Dear colleague,

A gated channel with no traps gives a peak in $G/\omega$ against frequency. The conductance method converts that peak into an interface-trap density between 1.04 and 1.24 times the channel's own thermodynamic density of states. I derive the peak and these bounds below, then give you the measurements that tell it from a trap peak, and end with numbers for a model of a WS₂ channel under HfO₂.

## Premises and conventions

The channel is a uniform sheet occupying $0\le x\le L$, with width $W$ and area $A=LW$, fully covered by the gate. A steady gate bias sets a uniform electron density $n$ at temperature $T$, and no steady current flows. You add a small gate voltage $\mathrm{Re}(Ve^{i\omega t})$ and measure the amplitude $I$ of the current into the gate. I write the admittance as

$$Y=\frac{I}{V}=G+i\omega C_p ,$$

with $G$ and $C_p$ real. The elementary charge is $q>0$, and all signal quantities are complex amplitudes of $e^{i\omega t}$. The premises are these.

1. The response is linear in $V$, and nothing varies across the width.
2. The gate is an equipotential. The dielectric has no loss or leakage and couples each point of the sheet locally to the gate, with capacitance $c_{ox}$ per area. There is no fringe or stray capacitance.
3. The charge that responds consists of band electrons in local equilibrium, with a local Fermi level $E_F(x)$. There are no traps.
4. With the shift of the Fermi level written as $-qv(x)$, the current per width, drift and diffusion together, is $J=-(1/r)\,dv/dx$. The sheet resistance $r$ is independent of position and frequency.
5. A grounded contact without resistance holds $v(0)=0$. No current leaves the far end, so $J(L)=0$.

## The capacitance per area

Let $\phi(x)$ be the signal part of the electrostatic potential in the sheet. The band edge $E_c$ shifts by $-q\phi$ and the Fermi level by $-qv$, so their difference $\zeta=E_F-E_c$ changes by $q(\phi-v)$. By premise 3 the density changes by $(\partial n/\partial\zeta)\,q(\phi-v)$. The sheet therefore gains a charge per area $-c_q(\phi-v)$, where

$$c_q=q^2\frac{\partial n}{\partial\zeta} \tag{1}$$

is the quantum capacitance and $\partial n/\partial\zeta$ is the thermodynamic density of states.

By premise 2 the gate carries the opposite charge per area, $\sigma$, which is also fixed by the voltage across the dielectric:

$$\sigma=c_{ox}(V-\phi)=c_q(\phi-v).$$

Adding $\sigma/c_{ox}=V-\phi$ to $\sigma/c_q=\phi-v$ eliminates $\phi$ and gives

$$\sigma=c\,(V-v),\qquad \frac1c=\frac1{c_{ox}}+\frac1{c_q}. \tag{2}$$

I call $C=cA$ the total capacitance, and I shall need the ratio

$$b=\frac{c_q}{c}=1+\frac{c_q}{c_{ox}}>1. \tag{3}$$

## The admittance of the channel

The sheet charge is $-\sigma$ per area, so charge conservation reads $dJ/dx=i\omega\sigma$. Put $u=V-v$. Then premise 4 gives $J=u'/r$, with the prime denoting $d/dx$, and equation (2) gives $\sigma=cu$. Together with premise 5 these yield

$$u''=i\omega rc\,u,\qquad u(0)=V,\qquad u'(L)=0. \tag{4}$$

Define a charging time, a reduced frequency and its complex root,

$$\tau=rcL^2,\qquad \Omega=\omega\tau,\qquad z=\sqrt{i\Omega},$$

where the root has a positive real part. The equation becomes $u''=(z/L)^2u$. Its solution with zero slope at $x=L$ is proportional to $\cosh[z(1-x/L)]$, and the condition at the contact fixes the factor:

$$u(x)=V\,\frac{\cosh[z(1-x/L)]}{\cosh z}.$$

The gate current is the rate of change of the total gate charge,

$$I=i\omega cW\int_0^L u\,dx=i\omega cWL\,V\,\frac{\tanh z}{z}.$$

Dividing by $V$ and separating real and imaginary parts gives

$$Y=i\omega C\,\frac{\tanh z}{z},\qquad \frac{G}{\omega C}=-\mathrm{Im}\,\frac{\tanh z}{z},\qquad \frac{C_p}{C}=\mathrm{Re}\,\frac{\tanh z}{z}. \tag{5}$$

These hold for any $r$, $c$, $L$ and $\omega$ under premises 1 to 5.

To see where the power goes, multiply equation (4) by the complex conjugate $\bar u$ and integrate by parts. Integrating equation (4) itself shows that $I=-Wu'(0)/r$, and so

$$\bar V I=\frac{W}{r}\int_0^L|u'|^2dx+i\omega cW\int_0^L|u|^2dx .$$

The real part is $G|V|^2=W\int_0^L r|J|^2dx$. The whole conductance that you measure is thus Joule heating by the current that charges the sheet.

## The loss peak

Write $z=(1+i)s/2$ with $s=\sqrt{2\Omega}$. The addition formulas give

$$\tanh z=\frac{\sinh s+i\sin s}{\cosh s+\cos s},\qquad \frac1z=\frac{1-i}{s}.$$

Multiplying the two, and calling the reduced loss $g$, we have

$$g\equiv\frac{G}{\omega C}=\frac{\sinh s-\sin s}{s\,(\cosh s+\cos s)},\qquad \frac{C_p}{C}=\frac{\sinh s+\sin s}{s\,(\cosh s+\cos s)}. \tag{6}$$

For small $s$ the numerator of $g$ tends to $s^3/3$ and the denominator to $2s$, so $g\to s^2/6=\Omega/3$. For large $s$ the hyperbolic functions dominate and $g\to1/s=1/\sqrt{2\Omega}$. The loss is positive and vanishes at both ends of the frequency axis, so it has a maximum.

The partial-fraction expansion of the hyperbolic tangent resolves this loss into relaxations. With $\lambda_j=(j+\tfrac12)^2\pi^2$,

$$\frac{\tanh z}{z}=\sum_{j=0}^{\infty}\frac{2/\lambda_j}{1+i\Omega/\lambda_j},\qquad g=\sum_{j=0}^{\infty}\frac{2\Omega}{\lambda_j^2+\Omega^2}. \tag{7}$$

Each term is a Debye relaxation with time constant $\tau/\lambda_j$, and its loss rises until $\Omega=\lambda_j$ and falls afterwards. The slowest term carries the fraction $8/\pi^2$ of the static capacitance. Taken alone it would peak at $\Omega=\pi^2/4$ with height $4/\pi^2$.

To locate the maximum of the full sum, put $N=\sinh s-\sin s$ and $M=\cosh s+\cos s$, so that $g=N/(sM)$. Here $dM/ds=N$ and $dN/ds=\cosh s-\cos s$. It follows that

$$M\frac{dN}{ds}-N\frac{dM}{ds}=\cosh^2s-\cos^2s-(\sinh s-\sin s)^2=2\sinh s\,\sin s ,$$

and the quotient rule gives

$$\frac{dg}{ds}=\frac{P(s)}{s^2M^2},\qquad P(s)=2s\sinh s\,\sin s-NM. \tag{8}$$

The function $P$ has a single positive zero, as four ranges of $s$ show.

- For $0<s\le\pi/\sqrt2$ we have $\Omega\le\lambda_0$. No term of equation (7) is falling and those with $j\ge1$ are rising, so $P>0$.
- For $\pi/\sqrt2\le s\le\pi$, write $P/\sinh s=2s\sin s-(1-\sin s/\sinh s)M$. The slope of $s\sin s$ is $\sin s+s\cos s$, which is negative at the left end and decreases throughout, because its derivative $2\cos s-s\sin s$ is negative. Both factors of the subtracted product are positive and increasing. Hence $P/\sinh s$ decreases strictly.
- For $\pi\le s\le2\pi$ we have $\sin s\le0$ and $NM>0$, so $P<0$.
- For $s>2\pi$ we have $\sinh s>2s+2$. Then $NM>(\sinh s-1)^2>2s\sinh s$, and again $P<0$.

The zero therefore lies in the second range, and solving $P=0$ there gives $s_*$ = 2.254. **The trap-free channel has one loss peak, of height $g_*$ = 0.417 in $G/(\omega C)$, at $\omega rcL^2=\Omega_*$ = 2.54.** At that frequency $C_p/C$ has fallen to 0.582. The resistance enters equation (6) through $\Omega$ alone, so lowering $r$ moves the peak to higher frequency and leaves its height unchanged.

## The peak that traps would give

For comparison, take a sheet with no resistance, so that $v=0$ everywhere, and give it interface traps. Let their density $D_{it}$ per area and energy be constant along the energy axis. Let them exchange electrons with a nondegenerate band, with a common capture coefficient $\kappa$. The occupancy $p$ of a level with emission rate $e_t$ then obeys

$$\frac{dp}{dt}=\kappa n(1-p)-e_t\,p .$$

In equilibrium $p$ equals the Fermi function $p_0$, which requires $e_t=\kappa n(1-p_0)/p_0$ and hence $\kappa n+e_t=\kappa n/p_0$. The signal changes the band density by $\delta n=nq\phi/k_BT$. To first order,

$$i\omega\,\delta p=\kappa n(1-p_0)\frac{q\phi}{k_BT}-\frac{\kappa n}{p_0}\,\delta p .$$

With $\tau_t=1/(\kappa n)$ and $X=\omega\tau_t$, the solution is

$$\delta p=\frac{q\phi}{k_BT}\,\frac{p_0(1-p_0)}{1+iXp_0}.$$

The trapped charge per area is $-qD_{it}\int\delta p\,dE$, which I write as $-y_t\phi$. Since $dp_0=-p_0(1-p_0)\,dE/k_BT$, the energy integral becomes one over occupancy:

$$y_t=q^2D_{it}\int_0^1\frac{dp_0}{1+iXp_0}=q^2D_{it}\left[\frac{\arctan X}{X}-iK(X)\right],\qquad K(X)=\frac{\ln(1+X^2)}{2X}. \tag{9}$$

The function $K$ is stationary where $2X^2/(1+X^2)-\ln(1+X^2)$ vanishes. This difference starts from zero, rises until $X=1$ and then falls without bound, so it has one positive root. The root is $X_*$ = 1.98, and the maximum is $K_*$ = 0.402.

Band and trap charges respond to the same potential, so the sheet has the complex capacitance $y_s=c_q+y_t$ per area. The elimination that led to equation (2) puts it in series with the dielectric:

$$\frac{i\omega A}{Y}=\frac1{c_{ox}}+\frac1{y_s}. \tag{10}$$

By the conductance method I mean the following use of these formulas. You solve equation (10) for $y_s$ with the measured $Y$, and form the corrected loss per area, $G_s/\omega=-\mathrm{Im}\,y_s$. You find its maximum, at a frequency $\omega_{pk}$, and report

$$D_{app}=\frac{1}{q^2K_*}\left(\frac{G_s}{\omega}\right)_{\max},\qquad \tau_{app}=\frac{X_*}{\omega_{pk}}. \tag{11}$$

For the sheet with traps and no resistance, equation (9) shows that this returns $D_{it}$ and $\tau_t$.

## What the method returns without traps

Now feed the trap-free admittance (5) into equation (10). Its left side becomes $z\coth z/c$. Subtracting $1/c_{ox}=1/c-1/c_q$ leaves

$$\frac1{y_s}=\frac1{c_q}+\frac{z\coth z-1}{c}.$$

With $w=z\coth z-1=w_1+iw_2$ and the ratio $b$ of equation (3), this reads $y_s=c_q/(1+bw)$. The corrected loss is therefore

$$\frac{G_s}{\omega}=c_q\,H,\qquad H(\Omega,b)=\frac{b\,w_2}{(1+bw_1)^2+b^2w_2^2}. \tag{12}$$

The addition formulas and the partial-fraction expansion of the hyperbolic cotangent give two forms of each part of $w$. With $\Lambda_j=j^2\pi^2$,

$$w_1=\frac s2\,\frac{\sinh s+\sin s}{\cosh s-\cos s}-1=\sum_{j=1}^\infty\frac{2\Omega^2}{\Lambda_j^2+\Omega^2},$$

$$w_2=\frac s2\,\frac{\sinh s-\sin s}{\cosh s-\cos s}=\sum_{j=1}^\infty\frac{2\Omega\Lambda_j}{\Lambda_j^2+\Omega^2}. \tag{13}$$

Both parts are positive, so the correction for the dielectric leaves a positive loss. To bound its maximum $H_{\max}$ over frequency, write $bw=\rho e^{i\theta}$, where $0<\theta<\pi/2$. Equation (12) becomes

$$H=\frac{\sin\theta}{\rho+1/\rho+2\cos\theta}. \tag{14}$$

Because $\rho+1/\rho\ge2$, $\cos\theta>0$ and $\sin\theta<1$, we have $H<1/2$ at every frequency.

For the lower bound, start from $b=1$. There $1/(1+w)=\tanh z/z$, so $H=g$, and equation (14) takes the value $g_*$ at $\Omega_*$. Call the modulus and angle at that point $\rho_*$ and $\theta_*$. Since $|w|$ is continuous and vanishes as $\Omega\to0$, for any $b>1$ there is a frequency $\Omega_b<\Omega_*$ at which $b|w|=\rho_*$. The angle at that frequency follows from equation (13):

$$\cot\theta=\frac{w_1}{w_2}=\frac{\sum_j\Omega/(\Lambda_j^2+\Omega^2)}{\sum_j\Lambda_j/(\Lambda_j^2+\Omega^2)}.$$

For $\Omega<\pi^2$ each term of the numerator increases with $\Omega$, and each term of the denominator decreases. As $\Omega_*<\pi^2$, the angle at $\Omega_b$ exceeds $\theta_*$. At fixed $\rho$, expression (14) increases with $\theta$, so $H(\Omega_b,b)>g_*$.

We have shown that $g_*<H_{\max}<1/2$. Equations (1), (11) and (12) give $D_{app}=(H_{\max}/K_*)\,\partial n/\partial\zeta$, and therefore

$$\frac{g_*}{K_*}\,\frac{\partial n}{\partial\zeta}<D_{app}<\frac{1}{2K_*}\,\frac{\partial n}{\partial\zeta}. \tag{15}$$

**Under premises 1 to 5 the method reports a trap density between 1.04 and 1.24 times the thermodynamic density of states of the band electrons.** This holds for any length, nonzero sheet resistance and dielectric capacitance, provided that your frequency sweep includes the maximum.

The lower bound is approached as $c_q/c_{ox}\to0$, where $b\to1$ and the peak lies at $\Omega_*$. The upper bound is approached as $b\to\infty$. In that limit, at fixed $b\Omega=\omega rc_qL^2$, the expansion $w=i\Omega/3+\dots$ gives $bw\to ib\Omega/3$. The loss is then a single Debye peak of height $c_q/2$ at $\omega=3/(rc_qL^2)$.

## How the false density follows the gate bias

Take a parabolic band of effective mass $m^*$, with two spin states and an assumed two valleys. Its density of states is $\nu_0=2m^*/(\pi\hbar^2)$, and the Fermi integral gives $n=\nu_0k_BT\ln(1+e^{\zeta/k_BT})$. Differentiating with respect to $\zeta$, and introducing a mobility $\mu$ independent of density, we have

$$c_q=q^2\nu_0\left(1-e^{-n/\nu_0k_BT}\right),\qquad r=\frac1{qn\mu}. \tag{16}$$

In the nondegenerate limit $n\ll\nu_0k_BT$, the thermodynamic density of states is $n/k_BT=\nu_0e^{\zeta/k_BT}$. By equation (15), $D_{app}$ stays between two fixed multiples of this exponential. If you plot it against the Fermi level, you obtain a false tail of states below the band edge, with decay energy $k_BT$.

In the same limit $rc_q=q/(\mu k_BT)$, so that $\tau=qL^2/(b\mu k_BT)$. As the channel empties, $b\to1$ and

$$\omega_{pk}\to\Omega_*\,\frac{\mu k_BT}{qL^2}. \tag{17}$$

The peak thus tends to a finite frequency although $r$ diverges, because $c$ vanishes in inverse proportion to $r$.

## Measurements that separate the two peaks

**Change the length.** At fixed $n$, the length enters equation (12) through $\Omega=\omega rcL^2$ alone. The false peak keeps its height per area and moves in frequency as $1/L^2$. The trap loss (9) does not contain $L$.

**Ground both ends.** With a second contact like the first, symmetry makes the current vanish at the midpoint. Each half is then a channel of length $L/2$ obeying premise 5. The false peak moves up by a factor of 4 in frequency with the same height per area, while the trap loss (9) is unchanged.

**Follow the uncorrected loss tangent.** For the trap-free channel, equation (6) gives

$$\frac{G}{\omega C_p}=\frac{\sinh s-\sin s}{\sinh s+\sin s}, \tag{18}$$

which tends to 1 at high frequency. For the sheet with traps and no resistance, $y_t\to0$ in that limit. Equation (10) then gives $Y/(i\omega A)\to c$, which is real, so the loss tangent tends to 0.

## Numbers for a WS₂ channel under HfO₂

Take a channel of length 5 µm, contacted at one end, at 300 K and biased to an electron density of 10¹¹ cm⁻². For the WS₂ sheet I use equation (16) with an assumed effective mass of 0.3 electron masses and an assumed mobility of 10 cm²/(V s). For the HfO₂ I take an assumed thickness $t_{ox}$ of 10 nm and an assumed relative permittivity $\varepsilon$ of 16, with $c_{ox}=\varepsilon\varepsilon_0/t_{ox}$. The results belong to this model and are not measured properties of either material.

The capacitances per area are $c_{ox}$ = 1.42 µF/cm² and $c_q$ = 0.615 µF/cm², so that $c$ = 0.429 µF/cm² and $b$ = 1.43. The sheet resistance is 6.24 × 10⁶ ohms per square, and the charging time is $\tau$ = 669 ns. By equation (6), the uncorrected loss $G/(\omega A)$ peaks at a frequency $\omega/2\pi$ of 0.604 MHz, with a height of 0.179 µF/cm².

After the correction for the dielectric, maximising equation (12) gives $H_{\max}$ = 0.439 at $\Omega$ = 1.85. The corrected peak lies at 0.440 MHz and has a height of 0.270 µF/cm². From equation (11) you would report

**$D_{app}$ = 4.19 × 10¹² eV⁻¹ cm⁻² and $\tau_{app}$ = 716 ns**

for a channel that has no traps. This density is 1.09 times the thermodynamic density of states, 3.84 × 10¹² eV⁻¹ cm⁻², and lies within the bounds (15).

The table compares this channel with a sheet that has no resistance, the same $c_{ox}$ and $c_q$, and real traps with $D_{it}=D_{app}$ and $\tau_t=\tau_{app}$. The channel columns come from equations (12) and (18), and the trap columns from equations (9) and (10).

| Frequency (MHz) | $G_s/\omega$, channel (µF/cm²) | $G_s/\omega$, traps (µF/cm²) | $G/(\omega C_p)$, channel | $G/(\omega C_p)$, traps |
|---|---|---|---|---|
| 0.0440 | 0.0539 | 0.0652 | 0.0616 | 0.0268 |
| 0.139 | 0.156 | 0.177 | 0.193 | 0.0778 |
| 0.440 | 0.270 | 0.270 | 0.562 | 0.156 |
| 1.39 | 0.163 | 0.198 | 1.04 | 0.164 |
| 4.40 | 0.0775 | 0.101 | 1.00 | 0.103 |

At these five frequencies, which span two decades, the two corrected losses differ by less than a sixth of the peak height. The loss tangents separate the two cases: in the last row that of the channel is within one percent of 1, and that of the traps is below a fifth. If you ground the far end as well, the peak of the trap-free channel moves from 0.440 MHz to 1.76 MHz, while the peak of the real traps stays at 0.440 MHz.

Grounding the far end thus separates two peaks that are otherwise much alike, as you can see in the plot of the corrected loss $G_s/\omega$ against frequency for $L$ = 5 µm, $T$ = 300 K and $n$ = 10¹¹ cm⁻². With one contact, the trap-free channel of equation (12) gives a peak only slightly narrower than that of real traps with $D_{it}=D_{app}$ and $\tau_t=\tau_{app}$ in a sheet with no resistance. With two contacts, the channel's whole curve moves up by a factor of 4 in frequency and keeps its height of 0.270 µF/cm², while the trap loss (9) is unchanged.

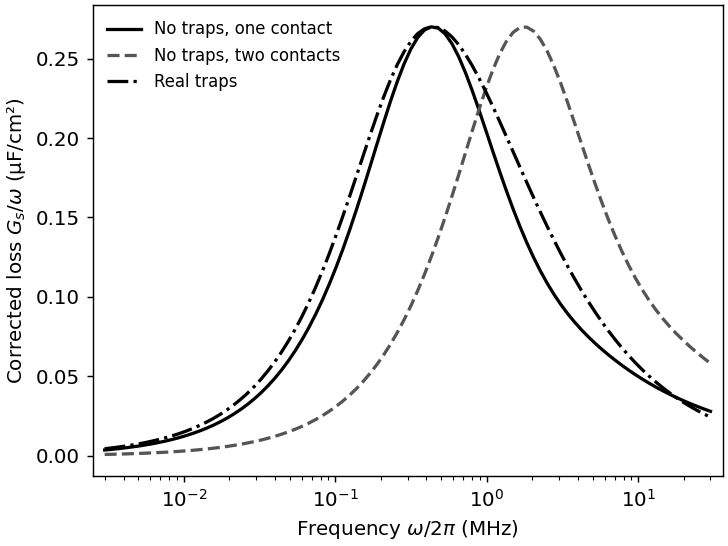

